# Current crowding where a trace enters a capped copper pillar

Dear Marta,

The vertical current density in your solder cap is highest at the edge where the trace arrives. Its ratio to the mean over the pad is

$$K=\frac{J_{\text{peak}}}{\bar J}=\frac{L}{L_T}\coth\frac{L}{L_T},\qquad L_T=\sqrt{\frac{r_v}{R_s}} .$$

Below I derive this twice: first from the potential along the pad, then from the way the pad's conductance grows with its length.

## The model and its symbols

Picture the joint with the trace on top, the Sn-Ag cap under it and the Cu pillar at the bottom. The trace continues over the cap as a conducting sheet of length $L$, width $w$ and sheet resistance $R_s$. Current $I_0$ enters the sheet across its full width at $x=0$. No current leaves through the far edge $x=L$ or through the sides.

The top face of the pillar is taken as an equipotential, and potentials are measured from it. Between sheet and pillar the current runs vertically through a specific resistance $r_v$, which is a resistance times an area. For a cap of resistivity $\rho_c$ and thickness $t$, whose two interfaces together contribute $r_i$,

$$r_v=\rho_c t+r_i .$$

The vertical current density, positive from sheet to pillar, is therefore $J(x)=V(x)/r_v$, where $V(x)$ is the sheet potential. I take $I_0>0$. Reversing the current reverses every $V$ and $J$ and leaves $K$ unchanged.

All of $I_0$ passes through the area $wL$, so the mean density is

$$\bar J=\frac{I_0}{wL}.$$

I also write $\lambda=L/L_T$.

## First derivation: the potential along the pad

Let $I(x)$ be the current carried by the sheet in the direction of increasing $x$. A piece of sheet of length $dx$ has resistance $R_s\,dx/w$, so Ohm's law gives

$$\frac{dV}{dx}=-\frac{R_s}{w}\,I .$$

The same piece loses the current $wJ\,dx$ to the cap, so charge conservation gives

$$\frac{dI}{dx}=-wJ=-\frac{w}{r_v}\,V .$$

Differentiating the first equation and inserting the second yields

$$\frac{d^2V}{dx^2}=\frac{R_s}{r_v}\,V=\frac{V}{L_T^2}.$$

The general solution can be written about the far edge:

$$V(x)=A\cosh\frac{L-x}{L_T}+B\sinh\frac{L-x}{L_T}.$$

The sheet current that belongs to it is

$$I(x)=-\frac{w}{R_s}\frac{dV}{dx}=\frac{w}{R_sL_T}\left[A\sinh\frac{L-x}{L_T}+B\cosh\frac{L-x}{L_T}\right].$$

The condition $I(L)=0$ requires $B=0$. The condition $I(0)=I_0$ then fixes

$$A=\frac{I_0R_sL_T}{w\sinh\lambda}.$$

Dividing $V$ by $r_v$ and using $R_s/r_v=1/L_T^2$, we obtain the current density

$$J(x)=\frac{I_0}{wL_T}\,\frac{\cosh\left[(L-x)/L_T\right]}{\sinh\lambda}.$$

Division by $\bar J=I_0/(wL)$ gives the profile relative to the mean:

$$\frac{J(x)}{\bar J}=\lambda\,\frac{\cosh\left[(L-x)/L_T\right]}{\sinh\lambda}.$$

The hyperbolic cosine grows with its positive argument, so the largest value lies at $x=0$. There the ratio is

$$K=\lambda\,\frac{\cosh\lambda}{\sinh\lambda}=\lambda\coth\lambda .$$

At the far edge the same profile gives $J(L)/\bar J=\lambda/\sinh\lambda$.

## Second derivation: growing the pad

This route begins with a terminal quantity. Let $G(\ell)$ be the conductance between the feed edge and the pillar for a pad of length $\ell$. For the full pad, the potential at the entrance is $V(0)=I_0/G(L)$, and the density there is

$$J(0)=\frac{V(0)}{r_v}=\frac{I_0}{r_v\,G(L)} .$$

Hence

$$\frac{J(0)}{\bar J}=\frac{wL}{r_v\,G(L)} .$$

To find $G$, attach a short slice of length $\delta$ to the feed edge of a pad of length $\ell$. The slice adds a series resistance $R_s\delta/w$ in front of the old pad and a parallel path of conductance $w\delta/r_v$ down to the pillar. To first order in $\delta$,

$$G(\ell+\delta)=\frac{w\delta}{r_v}+\frac{G(\ell)}{1+G(\ell)R_s\delta/w}.$$

Placing the parallel path at the other end of the slice changes this expression at order $\delta^2$, which does not affect the derivative. Subtracting $G(\ell)$, dividing by $\delta$ and letting $\delta\to0$ gives a Riccati equation:

$$\frac{dG}{d\ell}=\frac{w}{r_v}-\frac{R_s}{w}\,G^2,\qquad G(0)=0 .$$

The initial condition says that a pad of zero length passes no current.

Define the dimensionless conductance $g=G\sqrt{R_sr_v}/w$. Then

$$\frac{dg}{d\ell}=\sqrt{\frac{R_s}{r_v}}\,(1-g^2)=\frac{1-g^2}{L_T}.$$

Separating the variables and integrating from the empty pad gives

$$\int_0^{g}\frac{dg'}{1-g'^2}=\operatorname{artanh}g=\frac{\ell}{L_T},$$

so that

$$G(\ell)=\frac{w}{\sqrt{R_sr_v}}\tanh\frac{\ell}{L_T}.$$

Insertion into the entrance ratio gives

$$\frac{J(0)}{\bar J}=\frac{L\sqrt{R_sr_v}}{r_v\tanh\lambda}=\frac{L}{L_T}\coth\frac{L}{L_T}.$$

It remains to show that the entrance is where the peak lies. At position $x$, the pad still ahead has length $L-x$ and draws the sheet current $G(L-x)V(x)$. Ohm's law in the sheet then reads

$$\frac{1}{V}\frac{dV}{dx}=-\frac{R_s}{w}\,G(L-x)=-\frac{1}{L_T}\tanh\frac{L-x}{L_T}.$$

The right side is negative for $x<L$. A positive potential at the entrance therefore stays positive and falls along the pad, and $J=V/r_v$ falls with it. Thus $J(0)$ is the peak, and the second derivation is complete.

Integrating this last equation gives $V(x)/V(0)=\cosh[(L-x)/L_T]/\cosh\lambda$, the profile of the first derivation.

## What the law says about your joint

**Crowding can be read from a resistance.** Let $R_{\text{in}}=1/G(L)$ be the resistance between the feed edge and the pillar. The second derivation gives

$$K=\frac{R_{\text{in}}}{r_v/(wL)} .$$

The denominator is the resistance the cap would have under uniform flow. If you know $r_v$ and the pad area, a measurement of $R_{\text{in}}$ gives $K$ without a separate value of $R_s$.

**A thinner cap crowds more.** The derivative

$$\frac{dK}{d\lambda}=\frac{\sinh2\lambda-2\lambda}{2\sinh^2\lambda}$$

is positive, because $\sinh z>z$ for $z>0$. Reducing $t$ lowers $r_v$, shortens $L_T$ and raises $\lambda$ at fixed $L$, so $K$ rises. For small $\lambda$ the law becomes $K=1+\lambda^2/3+O(\lambda^4)$, which tends to uniform flow.

**A longer pad has a floor.** The peak density itself is

$$J_{\text{peak}}=\frac{I_0}{wL_T}\coth\frac{L}{L_T}.$$

As $L$ grows at fixed $I_0$ and $w$, this falls towards $I_0/(wL_T)$. In that limit, reducing $R_s$ to a quarter doubles $L_T$ and halves the peak.

**The atomic drift inherits the ratio.** Suppose the electromigration drift flux in the cap is proportional to the local current density, with the same coefficient everywhere in the cap. Its peak-to-mean ratio is then also $K$.

Here is a model joint with $L=$ 60 µm, $w=$ 60 µm and $I_0=$ 100 mA. The assumed electrical parameters are $R_s=$ 3 mΩ per square, $\rho_c=$ 0.13 Ω µm and $r_i=$ 0.5 Ω µm². The two columns differ in cap thickness.

| Quantity | Cap of 10 µm | Cap of 5 µm |
|---|---:|---:|
| $r_v$ (Ω µm²) | 1.80 | 1.15 |
| $L_T$ (µm) | 24.5 | 19.6 |
| $\lambda$ | 2.45 | 3.06 |
| $K$ | 2.49 | 3.08 |
| $\bar J$ (A/cm²) | 2780 | 2780 |
| $J_{\text{peak}}$ (A/cm²) | 6910 | 8550 |
| $R_{\text{in}}$ (mΩ) | 1.24 | 0.983 |

The thinner cap has the lower resistance and the higher peak density. For the 10 µm cap, extending the pad without limit would lower the peak by a fraction $1-\tanh\lambda$, which is 1.5 percent. These numbers belong to the model joint, since they rest on the assumed parameters.

Dividing $J(x)$ by $\bar J$ in the first derivation gave the profile plotted here for the two caps, with $L=$ 60 µm, $R_s=$ 3 mΩ per square, $\rho_c=$ 0.13 Ω µm and $r_i=$ 0.5 Ω µm² held fixed. Each curve starts at its $K$ at the feed edge, 2.49 for the 10 µm cap and 3.08 for the 5 µm cap, and falls below the mean further along the pad. The thinner cap has the higher density at the entrance and the lower one at the far edge.

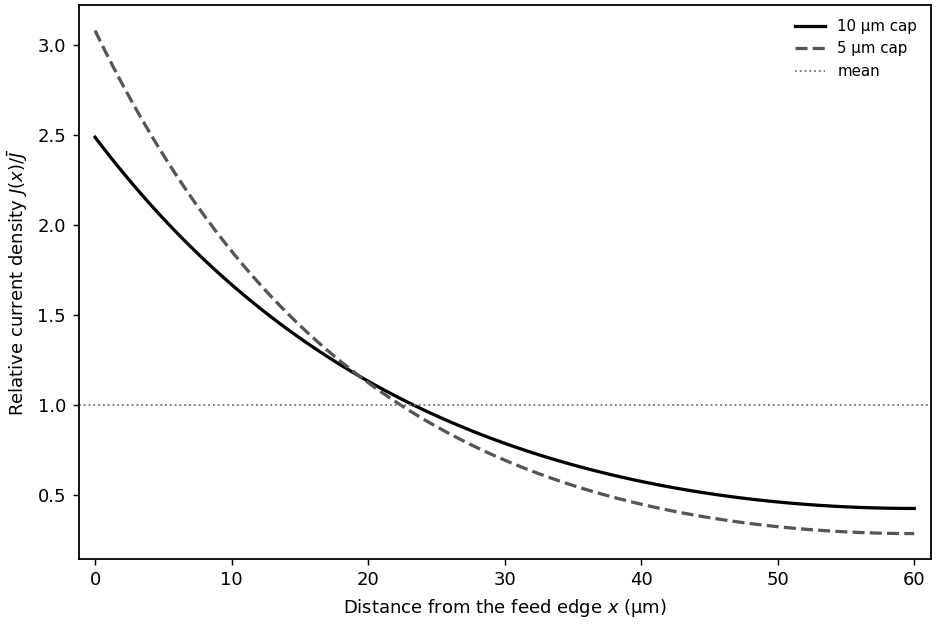

## What each route assumes

Both routes use the following premises:

- The current is steady, and sheet, cap and interfaces obey Ohm's law.
- The sheet potential is uniform across the width and through the sheet thickness, so it depends on $x$ alone.
- Current in the cap runs vertically, with no lateral exchange inside the solder.
- The pillar face is an equipotential.
- Current enters across one full edge, and the other edges of the sheet are insulated.
- $R_s$ and $r_v$ are constant over the pad.

**The first route** applies Ohm's law and charge conservation at each point and solves a boundary-value problem. Constant $R_s$ and $r_v$ give the equation its constant coefficients. The insulated far edge enters as $I(L)=0$, and the feed enters as $I(0)=I_0$. The location of the peak follows from the solved profile.

**The second route** uses linearity to replace the pad ahead of each slice by one conductance. It solves an initial-value problem in pad length, with the insulated far edge contained in $G(0)=0$. Constant $R_s$ and $r_v$ make every added slice alike and allow the variables to be separated. The location of the peak follows from the positive conductance of the pad ahead, together with constant $r_v$.

If $R_s$ and $r_v$ vary along the pad, the slice argument still holds with the local values of the added slice. The entrance ratio becomes $wL/[r_v(0)\,G(L)]$, with $r_v(0)$ taken at the feed edge. The hyperbolic cotangent and the proof that the peak sits at the entrance both used constant $r_v$, so for a graded cap you would integrate the Riccati equation from the far edge and then compare $V(x)/r_v(x)$ along the pad.

Yours,

Henrik